# Currie decision and detection limits with a paired blank

A silicon wafer with trace Ni on its surface is measured by total-reflection X-ray fluorescence. Photons in a window around Ni Kα are counted for a time $t$, and a matched blank wafer is counted for the same time in the same window. Two questions need two different limits:

- **Decision limit** $L_C$: above which observed net count do we report Ni as detected?
- **Detection limit** $L_D$: how large must the mean net count be for detection to be missed with no more than a chosen risk?

$L_C$ is a threshold for an observation. $L_D$ is a threshold for the mean signal.

## Model and result

Let $S$ be the mean Ni count and $B$ the mean blank count, taken as known when the limits are calculated. The gross count $G$ is Poisson with mean $S+B$, the blank count $b_0$ is Poisson with mean $B$, and the two are independent. The net count $N=G-b_0$ has

$$\langle N\rangle=S,\qquad \operatorname{var}N=S+2B .$$

The blank enters the variance twice: once under the sample peak and once through the subtraction.

We approximate $N$ by a normal variable. Let $\alpha$ be the false-positive risk at $S=0$, $\beta$ the false-negative risk at $S=L_D$, and set $\alpha=\beta$. The one-sided quantile $k$ is defined by

$$\tfrac12\operatorname{erfc}(k/\sqrt2)=\alpha .$$

With $S=0$ the standard deviation is $\sqrt{2B}$, so

$$L_C=k\sqrt{2B}.$$

At the detection limit the mean must lie $k$ standard deviations above the threshold, with the standard deviation taken at that mean:

$$L_D=L_C+k\sqrt{L_D+2B}.$$

Put $y=\sqrt{L_D+2B}$. Then $y^2-ky-(2B+k\sqrt{2B})=0$, whose positive root is $y=k+\sqrt{2B}$. Hence

$$L_D=k^2+2k\sqrt{2B}.$$

For $\alpha=\beta=$ 0.05 the quantile is $k=$ 1.645. The coefficient of $\sqrt B$ is then 2.33 in $L_C$ and 4.65 in $L_D$, and the constant term in $L_D$ is 2.71.

A sample whose mean signal equals $L_C$ is detected with probability 1/2, because the normal distribution is symmetric about its mean. This is why $L_C$ cannot serve as the detection limit at a smaller risk.

## Dimensional analysis

Let $b$ be the blank count rate and $s$ the sensitivity, defined as net count rate per Ni areal density. Counts are pure numbers, so $b$ has dimension 1/time and $s$ has dimension area/time. The smallest detectable areal density is

$$\Gamma_D=\frac{L_D}{st},\qquad B=bt .$$

If the blank time $t_b$ is free, the five quantities $\Gamma_D,s,b,t,t_b$ contain two independent dimensions, area and time. They form three groups:

$$\Gamma_D\,st,\qquad bt,\qquad r=t_b/t .$$

For equal times, $r=1$, and the result becomes

$$\Gamma_D\,st=k^2+2k\sqrt{2bt}.$$

One combination decides the regime:

$$q=\frac{k}{2\sqrt{2B}},\qquad L_D=2k\sqrt{2B}\,(1+q)=k^2\left(1+\frac1q\right).$$

The two terms are equal at $q=1$. Each bracket contains the leading correction to its own limiting law.

## Regimes at equal counting times

| Parameter varied | Small value | Large value | Crossover |
|---|---|---|---|
| time $t$ | $\Gamma_D\approx k^2/(st)$ | $\Gamma_D\approx(2k/s)\sqrt{2b/t}$ | $t_\times=k^2/(8b)$ |
| blank rate $b$ | $\Gamma_D\approx k^2/(st)$ | $\Gamma_D\approx(2k/s)\sqrt{2b/t}$ | $b_\times=k^2/(8t)$ |
| quantile $k$ | $\Gamma_D\approx(2k/s)\sqrt{2b/t}$ | $\Gamma_D\approx k^2/(st)$ | $k_\times=2\sqrt{2bt}$ |

The law $k^2/(st)$ is corrected by the factor $1+1/q$, and the square-root law by the factor $1+q$. The sensitivity has no crossover: at fixed $b$ and $t$, $\Gamma_D\propto1/s$.

The local time exponent connects the two limits:

$$\frac{d\ln\Gamma_D}{d\ln t}=-\frac{1+2q}{2(1+q)} .$$

It runs from $-1$ at large $q$ to $-1/2$ at small $q$, and equals $-3/4$ at the crossover.

If a brighter source multiplies both $s$ and $b$ by $p$, then $st$ and $bt$ change exactly as if $t$ had been multiplied by $p$. Under that premise, source brightness and counting time are interchangeable.

## Longer or shorter blank measurement

Count the blank for $t_b=rt$ and scale it to the sample time. If $B$ still denotes the mean blank in time $t$, the scaled blank has variance $B/r$, so

$$L_C=k\sqrt{B(1+1/r)},\qquad L_D=k^2+2k\sqrt{B(1+1/r)} .$$

The square root has the limits

$$\sqrt{1+\frac1r}\approx1+\frac1{2r}\quad(r\gg1),\qquad
\sqrt{1+\frac1r}\approx\frac1{\sqrt r}\left(1+\frac r2\right)\quad(r\ll1).$$

The crossover is at $r=1$, where the blank under the peak and the subtracted blank contribute equal variances. The paired design sits at this point. Going from $r=1$ to $r\to\infty$ lowers $L_C$ by a factor $\sqrt2$.

**Fixed total time.** Suppose that $T=t+t_b$ is fixed, and let $x=t/T$. Then

$$\Gamma_D\,sT=\frac{k^2}{x}+\frac{2k\sqrt{bT}}{\sqrt{x(1-x)}} .$$

For large $bT$ the second term dominates, and its minimum is at $x=1/2$. To find the leading shift, write $x=1/2+\delta$. The first term contributes $-4k^2\delta$ and the second $8k\sqrt{bT}\,\delta^2$, so

$$\delta\approx\frac{k}{4\sqrt{bT}} .$$

The constant term in $L_D$ therefore moves the best split slightly towards the sample.

## Choice of risk

The quantile has two regimes of its own.

**Risk near 1/2.** With $\varepsilon=1/2-\alpha$, expanding the normal integral gives $\varepsilon=(k/\sqrt{2\pi})(1-k^2/6+\dots)$. Inversion yields

$$k\approx\sqrt{2\pi}\,\varepsilon\left(1+\frac{\pi\varepsilon^2}{3}\right).$$

**Small risk.** Integration by parts gives $\alpha\approx e^{-k^2/2}/(k\sqrt{2\pi})$. With $\Lambda=\ln(1/\alpha)$, taking the logarithm and inserting $k^2\approx2\Lambda$ in the slowly varying term gives

$$k^2\approx2\Lambda-\ln(4\pi\Lambda).$$

As a crossover marker, take the point where the linear law $\alpha\approx1/2-k/\sqrt{2\pi}$ would reach zero risk. This is $k=\sqrt{\pi/2}=$ 1.25, where the actual risk is 0.105. Our risk of 0.05 lies on the small-risk side. There the asymptotic formula gives $k\approx$ 1.54, compared with 1.64 from the defining equation.

## What Poisson counting changes

The normal formula can be checked against the Poisson model at both ends of the blank scale.

**Large blank.** The characteristic function of $N$ is

$$\varphi(\theta)=\exp[-(S+2B)(1-\cos\theta)+iS\sin\theta].$$

Fourier inversion for an integer $m$ gives

$$P(N\le m)=\frac12-\frac1{2\pi}\int_0^\pi e^{-(S+2B)(1-\cos\theta)}\,
\frac{\sin[S\sin\theta-(m+\frac12)\theta]}{\sin(\theta/2)}\,d\theta .$$

To verify it, subtract the expression for $m-1$: the difference is the Fourier coefficient $P(N=m)$. As $m\to\infty$ the right side tends to 1 by the Dirichlet integral.

For $B=$ 400, the rule $N>L_C$ means $N\ge$ 47. The integral gives a false-positive risk of 0.0501 at $S=0$ and a false-negative risk of 0.0498 at $S=L_D$.

**Small blank.** Use the rule $N\ge1$. By symmetry at $S=0$, its false-positive risk is

$$P(N\ge1)=\tfrac12\left[1-e^{-2B}I_0(2B)\right],$$

where $I_0$ is the modified Bessel function. This risk increases with $B$ and reaches 0.05 at $B=$ 0.0541. Below that value the rule meets the chosen risk.

A signal is missed when $G\le b_0$. To first order in $B$, the blank count is 0 or 1, and

$$P(G\le b_0)\approx e^{-S}(1-2B)+Be^{-S}(1+S)=e^{-S}[1+B(S-1)] .$$

Setting this equal to $\beta$ gives

$$S_D\approx\ln\frac1\beta+\left(\ln\frac1\beta-1\right)B .$$

The zero-blank intercept is 3.00 counts, against 2.71 in the normal formula. The first correction is also different: it is linear in $B$, not proportional to $\sqrt B$.

The normal-formula crossover is at $B_\times=k^2/8=$ 0.338 counts. There the rule $N\ge1$ has a false-positive risk of 0.216, above the chosen value. The crossover therefore describes the normal formula; a Poisson decision at that blank needs a higher integer threshold.

## Numbers for Ni Kα

Take a mean blank of 400 counts in the Ni Kα window. The model instrument has an assumed counting time of 1000 s and an assumed sensitivity of 10⁻¹¹ cm²/s. The areal densities below belong to this model instrument.

| Quantity | Value |
|---|---|
| decision limit $L_C$ | 46.5 counts |
| detection limit $L_D$ | 95.8 counts |
| areal density at $L_C$ | 4.65 × 10⁹ cm⁻² |
| detectable areal density $\Gamma_D$ | 9.58 × 10⁹ cm⁻² |
| regime parameter $q$ | 0.0291 |
| crossover time $t_\times$ | 0.845 s |
| crossover quantile $k_\times$ | 56.6 |
| $L_D$ for $r\to\infty$ | 68.5 counts |

The setting lies on the large-blank side. The constant $k^2$ supplies 2.83 percent of $L_D$.

The detectable areal density falls more steeply with counting time below $t_\times$ than above it, as the full normal formula passes from the $1/t$ law to the $1/\sqrt t$ law. The plot shows $\Gamma_D$ and both limiting laws for equal sample and blank times, with the blank rate fixed at 0.400 s⁻¹, the sensitivity at 10⁻¹¹ cm²/s and both risks at 0.05. The limiting laws cross at $t_\times=$ 0.845 s, where the full formula gives twice the value of either one.

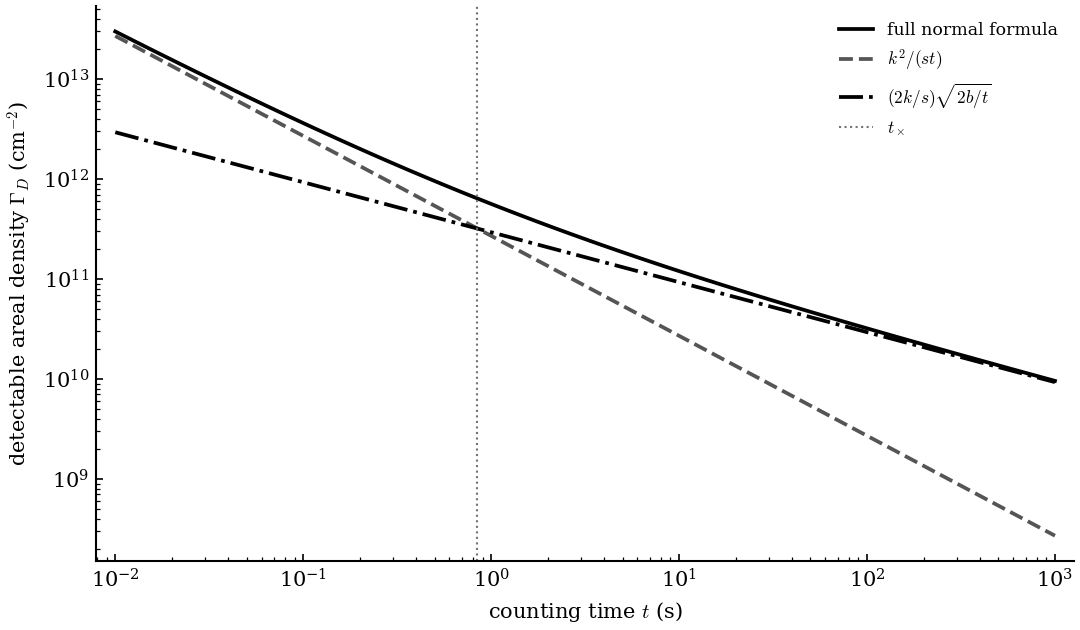

Keeping the rates fixed and changing both counting times together gives, in the normal approximation:

| $t$ in s | $B$ | $L_D$ in counts | $\Gamma_D$ in cm⁻² | time exponent |
|---|---|---|---|---|
| 10 | 4 | 12.0 | 1.20 × 10¹¹ | −0.613 |
| 1000 | 400 | 95.8 | 9.58 × 10⁹ | −0.514 |
| 100000 | 40000 | 933 | 9.33 × 10⁸ | −0.501 |

Three further changes show the size of the other levers:

- **Time split.** With the total time fixed at $2t$, the best sample fraction is 0.514; the leading formula gives 0.515. Compared with equal times, the optimum lowers $\Gamma_D$ by 0.039 percent.
- **Stricter risks.** Setting both risks to 0.001 raises $k$ to 3.09 and $L_D$ to 184 counts.
- **Uncertain blank mean.** To first order, a change of $\sqrt B$ in the assumed mean shifts $L_C$ by $k/\sqrt2=$ 1.16 counts and $L_D$ by $k\sqrt2=$ 2.33 counts, independently of $B$.